Steady threading density in a graded buffer

1. Result

A layer whose misfit rises linearly with height grows at a constant rate. If the glide of its threading dislocations relieves misfit as fast as growth adds it, their number per unit area of the surface is

ρ = 2 R_g f′ exp(U/kT) / (b_eff B σ^m).   (1)

Here R_g is the growth rate, f′ the misfit per unit thickness, T the temperature and k the Boltzmann constant. The threading dislocations, or threads, are assumed to glide with the speed

v = B σ^m exp(−U/kT)   (2)

for σ > 0 and to rest otherwise, with positive constants B, m and U. The effective stress σ is the mean biaxial stress acting on a thread, less the part needed to draw out the misfit line behind it. The length b_eff is the component of the Burgers vector that lies in the growth plane and is normal to the misfit line. For the slip systems defined below it is half the length b of the Burgers vector.

With equation (2), the result is equivalent to the balance

ρ v b_eff / 2 = R_g f′.   (3)

The factor 2 appears because ρ counts the threads of two perpendicular families, each of which relieves the strain along one direction of the growth plane.

Equation (1) is one relation between two quantities, ρ and σ. If the stress is prescribed, it gives the density. If the density is prescribed, the stress settles at

σ = [2 R_g f′ exp(U/kT) / (b_eff B ρ)]^(1/m).   (4)

This stress falls as ρ rises. Equation (1), evaluated at a chosen stress limit, is therefore the smallest density that keeps the steady stress at or below that limit.

2. Premises and conventions

The system is a model of a GaAsP layer graded on GaAs. Its lattice, its slip systems and all its material parameters are assumed.

Layer. A laterally unbounded zinc-blende layer grows coherently on a thick, flat (001) substrate at constant temperature. The axes are x along [110], y along [−1 1 0] and z along [001]. The surface is at the height h = R_g t at time t. The stress-free lattice parameter a(z) decreases from the substrate value a_s, and the misfit is

f(z) = ln[a_s/a(z)] = f′z,

with f′ constant and positive. Tension is counted positive, so unrelieved misfit puts the layer in tension. The misfit is small, and b and b_eff are given their substrate values in equations (1), (3) and (4). Strains and stresses are averages over the growth plane.

Slip systems. The dislocations are perfect, with b = a/√2, and glide on {111} planes. These planes make an angle θ with the growth plane, where cos θ = 1/√3 and sin θ = √(2/3). The x family glides along x on four systems, with unit plane normal n and unit slip direction u given by

n = (0, sin θ, s cos θ),   u = (p/2, 1/2, −s/√2),   (5)

where p = ±1 and s = ±1. The product u·n = sin θ/2 − cos θ/√2 vanishes, as glide requires. The slip direction makes an angle of 60° with the x axis, and its y component gives b_eff = b/2. The y family follows by exchanging the x and y components.

Threads. Each thread is straight and runs up the steepest line of its glide plane, from its foot to the surface. With the line sense taken upward, its Burgers vector is +bu or −bu. The two signs and the eight systems are equally populated, and the positions are uniformly distributed over the plane. Every thread is mobile, and none is created or destroyed. The density ρ counts points of emergence at the surface, so a half-loop counts twice.

Body and cap. The feet of the threads lie at the depth w below the surface. A gliding foot leaves a misfit line behind it. The body of the layer, below the feet, contains these lines and has zero elastic strain. The cap, above the feet, contains the threads and is coherent with the top of the body. Its elastic strain is equal along x and y and is

e(z) = f′(z − h + w).   (6)

The biaxial stress in the cap is Me, where M is a constant biaxial modulus.

Effective stress. The stress tensor in the cap is Me diag(1, 1, 0). Its resolved shear stress on a system of equation (5) is τ = Me u_y n_y = Me/√6, and the value is the same for all eight systems. The Peach–Koehler glide force is τb per unit length, and a height dz contains a length dz/sin θ of thread. Since τb/sin θ = b_eff Me, the force on the whole thread is

F = b_eff M ∫ e dz = b_eff M f′w²/2,

where the integral runs over the cap. The misfit line costs an energy Γ per unit advance of the foot, with Γ assumed constant. The effective stress is defined as the net force divided by b_eff w:

σ = (F − Γ)/(b_eff w) = M f′w/2 − Γ/(b_eff w).   (7)

The constant B in equation (2) refers to this biaxial measure of stress. All threads feel the same σ and have the same speed. Threads of opposite sign move in opposite directions.

Steady state. Glide keeps pace with grading when w is constant in time. By equations (7) and (2), σ and v are then constant too.

3. First derivation: the rate of plastic strain

This route computes the plastic strain produced per unit time by the area that the threads sweep, and compares it with the misfit added per unit time.

Step 1: distortion from a swept area. Suppose that, over an area dA of a glide plane, the material on the side toward which n points is displaced by bu relative to the other side. The displacement gradient then acquires a term concentrated on that area. Its average over a volume V is the plastic distortion

dβ = b (u⊗n) dA/V,   (8)

where u⊗n is the matrix with the elements u_i n_j. Threads of opposite sign move in opposite directions and therefore produce the same slip across the areas that they sweep.

Step 2: the area swept. Take a horizontal slab inside the cap, with area S and thickness Δz. Each thread crosses it with a length Δz/sin θ and moves at right angles to that length. In the time dt it sweeps

dA = v dt Δz/sin θ.

The slab has the volume SΔz and is crossed by ρS/2 threads of the x family. Their contribution to the rate of distortion is

(dβ/dt)_x = (ρ/2) v b ⟨u⊗n⟩/sin θ,   (9)

where the brackets denote the average over p and s. The thickness and the height of the slab have dropped out, so the rate is the same throughout the cap.

Step 3: the average over slip systems. By equation (5), the rows of u⊗n are

row x: (0, p sin θ/2, ps cos θ/2),
row y: (0, sin θ/2, s cos θ/2),
row z: (0, −s sin θ/√2, −cos θ/√2).

Every element that contains p, s or ps averages to zero. Since cos θ/√2 = sin θ/2, the remainder is

⟨u⊗n⟩ = (sin θ/2) diag(0, 1, −1).

Equation (9) becomes

(dβ/dt)_x = (ρ v b_eff/2) diag(0, 1, −1).   (10)

Threads that move along x thus extend the cap plastically along y and leave its length along x unchanged. The y family gives the same expression with diag(1, 0, −1). The sum is

dβ/dt = (ρ v b_eff/2) diag(1, 1, −2).

This matrix is symmetric, so the slip produces no mean rotation. Its trace is zero, so the slip conserves volume. The plastic strain ε_p of the cap, equal along x and y, grows at the rate

dε_p/dt = ρ v b_eff/2.   (11)

Growth also lengthens each thread at its upper end. For threads of opposite sign these additions are parallel lines with opposite Burgers vectors, and they give no mean distortion. Newly grown material therefore inherits the plastic strain of the surface on which it grows, and ε_p is uniform in the cap.

Step 4: the constraint of the substrate. The thick substrate fixes the lateral size of the layer. For small strains the elastic and plastic parts add up to the misfit:

e(z) + ε_p = f′z.

At the feet, z = h − w and e = 0, so ε_p = f′(h − w). Differentiation with respect to time gives

dε_p/dt = f′(R_g − dw/dt).   (12)

Step 5: the balance. Equations (11) and (12) describe the same rate. Hence

dw/dt = R_g − ρ v b_eff/(2f′).   (13)

For constant w this is equation (3). Solving for ρ and inserting equation (2) gives

ρ = 2 R_g f′/(b_eff v) = 2 R_g f′ exp(U/kT)/(b_eff B σ^m),

which is equation (1).

Step 6: approach to the steady state. Equation (13) also shows that a layer with a fixed density reaches this state. The effective stress of equation (7) increases with w and vanishes at

w_c = [2Γ/(M f′ b_eff)]^(1/2).

In terms of this thickness, σ(w) = (M f′/2)(w − w_c²/w). Let σ₀ be the steady stress given by equation (4). Equation (7) is a quadratic equation for the corresponding cap thickness, and its positive root is

w₀ = [σ₀ + (σ₀² + 2M f′Γ/b_eff)^(1/2)]/(M f′).   (14)

Divide equation (13) by R_g and use dh = R_g dt. For w > w_c the result is

dw/dh = 1 − [σ(w)/σ₀]^m.   (15)

For w ≤ w_c the threads rest and dw/dh = 1. The slope dw/dh is thus positive below w₀ and negative above it, so w tends monotonically to w₀ from either side. Linearisation about w₀ gives a deviation that decays as exp(−h/ℓ), with 1/ℓ = (m/σ₀) dσ/dw evaluated at w₀. The decay thickness is

ℓ = (w₀/m)(w₀² − w_c²)/(w₀² + w_c²),   (16)

which is smaller than w₀/m. A layer that starts from w = h = 0 reaches a cap thickness ηw₀, with w_c/w₀ < η < 1, at the total thickness

h_η = w_c + ∫ dw / {1 − [σ(w)/σ₀]^m},   (17)

where the integral runs from w_c to ηw₀.

4. Second derivation: counting lattice planes and lines

This route examines the body after it has formed under steady conditions. It finds from a Burgers circuit how many dislocations the graded lattice must contain, and from the shape of the lines how many the threads have left there.

Step 1: the planes in a given width. Consider the lattice planes normal to y, which are of the {220} type. The body has no elastic strain, so their spacing at the height z is

d(z) = a(z)/(2√2) = d(0) exp(−f′z).

Since b = a/√2, this spacing equals b/2, the local value of b_eff. A width L along y contains

N(z) = L/d(z) = [L/d(0)] exp(f′z)

planes. Their number increases with height at the rate

dN/dz = L f′/d(z).   (18)

Step 2: the Burgers circuit. In the section x = 0, draw a rectangle of width L with horizontal sides at the heights z and z + Δz, both in the body. The upper side crosses N(z + Δz) planes and the lower side crosses N(z). Because the layer is laterally uniform, the two vertical sides cross equal mean numbers of planes, and these cancel when the rectangle is traversed. The closure failure is therefore

ΔN = N(z + Δz) − N(z).

This is the net number of planes that end inside the rectangle and continue upward from there.

By the Burgers circuit theorem, the closure failure is the sum of the scalar products of g with the Burgers vectors of the enclosed dislocations, where g is the vector along y of length 1/d. For a line of the x family the product has the magnitude b_eff/d = 1. Each such line is the edge of one plane.

These contributions all have the same sign. Threads of opposite sign trail their lines in opposite directions, so that the lines have the same y component of the Burgers vector when they are given a common sense along x. The sign is the one driven by tension, which inserts a plane above the line.

Let ν be the number of x-family lines per unit area of the section. The rectangle encloses νLΔz of them. For small Δz, equation (18) then requires

ν = f′/d = f′/b_eff.   (19)

This density is fixed by the grading and the lattice. It contains neither the growth rate nor the glide speed.

Step 3: the shape of a line. A dislocation cannot end inside the crystal. Each thread is the upper end of a continuous line, and the part of that line in the body is the path followed by the foot. In the steady state the foot stays at a constant depth, so it rises at the speed R_g while it advances at the speed v. Between two levels Δz apart, a line of the x family covers the distance

X = vΔz/R_g   (20)

along x. Each line passes once through each level. The lines of the x family therefore pierce a horizontal plane in the body with the density ρ/2 that their threads have at the surface. Half of them run toward +x as they rise, and half toward −x.

Step 4: the lines that cross the rectangle. A line running toward +x passes through the section x = 0 between the two levels if it pierces the lower level in the interval −X < x < 0. The strip that feeds the rectangle has the area LX and contains (ρ/4)LX such lines. The lines running toward −x supply the same number from the strip 0 < x < X. The total is

νLΔz = (ρ/2)LX.

With equation (20),

ν = ρv/(2R_g).   (21)

A line that rises by Δz in its inclined glide plane also shifts sideways by Δz cot θ. For the x family this shift is along y. It maps a uniform distribution onto a uniform distribution and leaves the count unchanged. For the y family the shift is along x and carries some lines through the rectangle. By equation (5) with x and y exchanged, the y components of their Burgers vectors are +b/2 and −b/2 equally often. Their contributions to the closure failure cancel, so the x family accounts for all of it, as was used in equation (19).

Step 5: equating the counts. The lines required by equation (19) are the lines supplied according to equation (21):

f′/b_eff = ρv/(2R_g).

Hence ρ = 2R_g f′/(b_eff v), and equation (2) turns this into equation (1). A rectangle in the section y = 0 gives the same condition for the y family.

5. What each route assumes

The first route assumes small strains, so that the elastic and plastic parts add, and a substrate that fixes the lateral size of the layer. It treats slip as a distortion averaged over many threads. It makes no use of the spacing of lattice planes, and it does not need the Burgers vector to be a lattice translation. The state of the body enters through the elastic strain at the feet. If that strain were a nonzero constant, ε_p in step 4 would change by a constant and equation (12) would stand.

The first route does not assume a steady state until its fifth step. Equation (13) therefore describes the transient as well. The proof of convergence and equations (14) to (17) need, in addition, a fixed density, the stress of equation (7) with constant M and Γ, and the speed of equation (2).

The second route assumes perfect dislocations in a lattice whose planes can be counted, continuity of the lines, and a relaxed body. It assumes the steady state from the outset, because equation (20) takes the foot to rise at the speed of the surface. It uses no swept area, no plastic strain and no elastic modulus, and it gives no information on the approach to the steady state. Its plane count does not require small misfit. Equation (19) holds with the local spacing d(z), so the stored density ν at the height z is exp(f′z) times the value computed with the substrate spacing.

Both routes assume uniformly distributed threads that are conserved and glide without obstruction. Both use the equal population of signs and slip systems, the first to remove the off-diagonal distortion and the second to cancel the sideways crossings. Both reach equation (3) without the form of the glide law, which enters in the last substitution. The factor exp(U/kT) and the power σ^(−m) in equation (1) thus rest on equation (2), and the proportionality of ρ to R_g f′ holds at fixed σ and T.

In both routes each family meets its own condition. Suppose that the families have the densities ρ_x and ρ_y and the speeds v_x and v_y, each family still being equally divided among its systems and signs. Equation (10), or the count leading to equation (21), then gives ρ_x v_x = ρ_y v_y = R_g f′/b_eff in the steady state. The total density is

ρ = (R_g f′/b_eff)(1/v_x + 1/v_y),   (22)

which reduces to equation (3) for equal speeds.

6. Numbers for the model buffer

Take a layer of thickness H = 3 µm, grown at R_g = 1 nm/s and T = 1000 K with f′ = 0.005 per µm. The assumed material parameters are a_s = 0.56 nm, M = 120 GPa, Γ = 25 eV/nm, U = 1.5 eV, m = 2 and B = 0.1 m/(s MPa²). The steady effective stress is assumed to be 50 MPa. All the values that follow belong to this model and are not properties of GaAsP.

The relieving component of the Burgers vector is b_eff = 0.198 nm. Equation (2) gives v = 6.89 µm/s, and equation (1) gives

ρ = 7.33 × 10⁵ cm⁻².

In the terms of the first route, the plastic strain of the cap grows at 5.00 × 10⁻⁶ s⁻¹. Glide begins at the thickness w_c = 260 nm, and the cap tends to w₀ = 356 nm with the decay thickness ℓ = 54.4 nm. By equation (17), the cap reaches the fraction η = 0.99 of its steady thickness at h_η = 466 nm, which is less than a quarter of H.

In the terms of the second route, the body holds ν = 25.3 lines of each family per µm² of section. A rectangle with L = 100 µm and Δz = 0.1 µm has a closure failure of 253 planes. Each line advances X = 689 µm between its two levels, and the number of lines that cross it is ρLX/2 = 253. The factor exp(f′z), by which the local plane count differs from the first-order one, stays below 1.015 throughout the body.

For other growth conditions, equation (1) gives the density that keeps the stress at 50 MPa. Equation (4) gives the stress reached if the density stays at 7.33 × 10⁵ cm⁻² instead.

The threading density ρ of equation (1) is plotted against the steady effective stress σ for three temperatures at R_g = 1 nm/s and for the doubled rate at 1000 K, with f′ = 0.005 per µm throughout. On logarithmic axes the curves are parallel lines of slope −m = −2, which faster or colder growth shifts upward. Their crossings with the vertical line give the densities that keep the stress at 50 MPa, and their crossings with the horizontal line give the stresses reached at the fixed density of 7.33 × 10⁵ cm⁻².

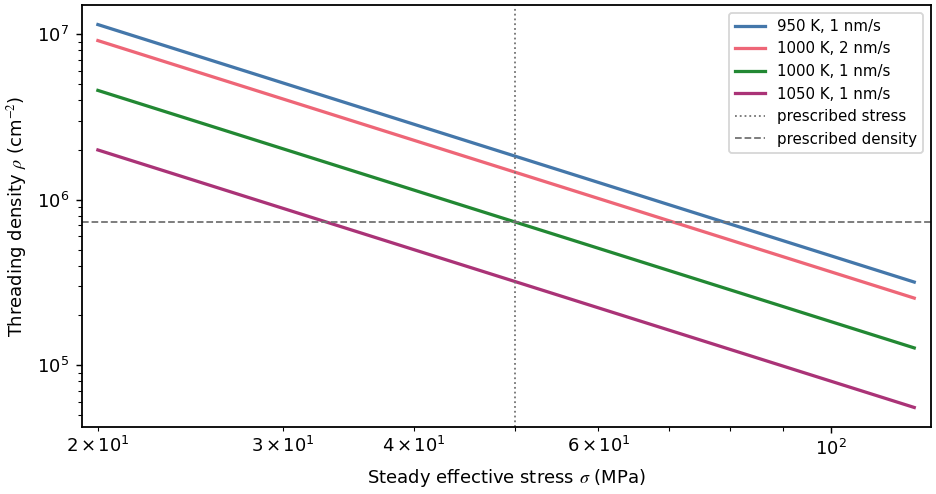

With the growth rate doubled, the density is 1.47 × 10⁶ cm⁻², or the stress is 70.7 MPa.

At the original rate and 950 K, the density is 1.83 × 10⁶ cm⁻², or the stress is 79.1 MPa.

At the original rate and 1050 K, the density is 3.20 × 10⁵ cm⁻², or the stress is 33.0 MPa.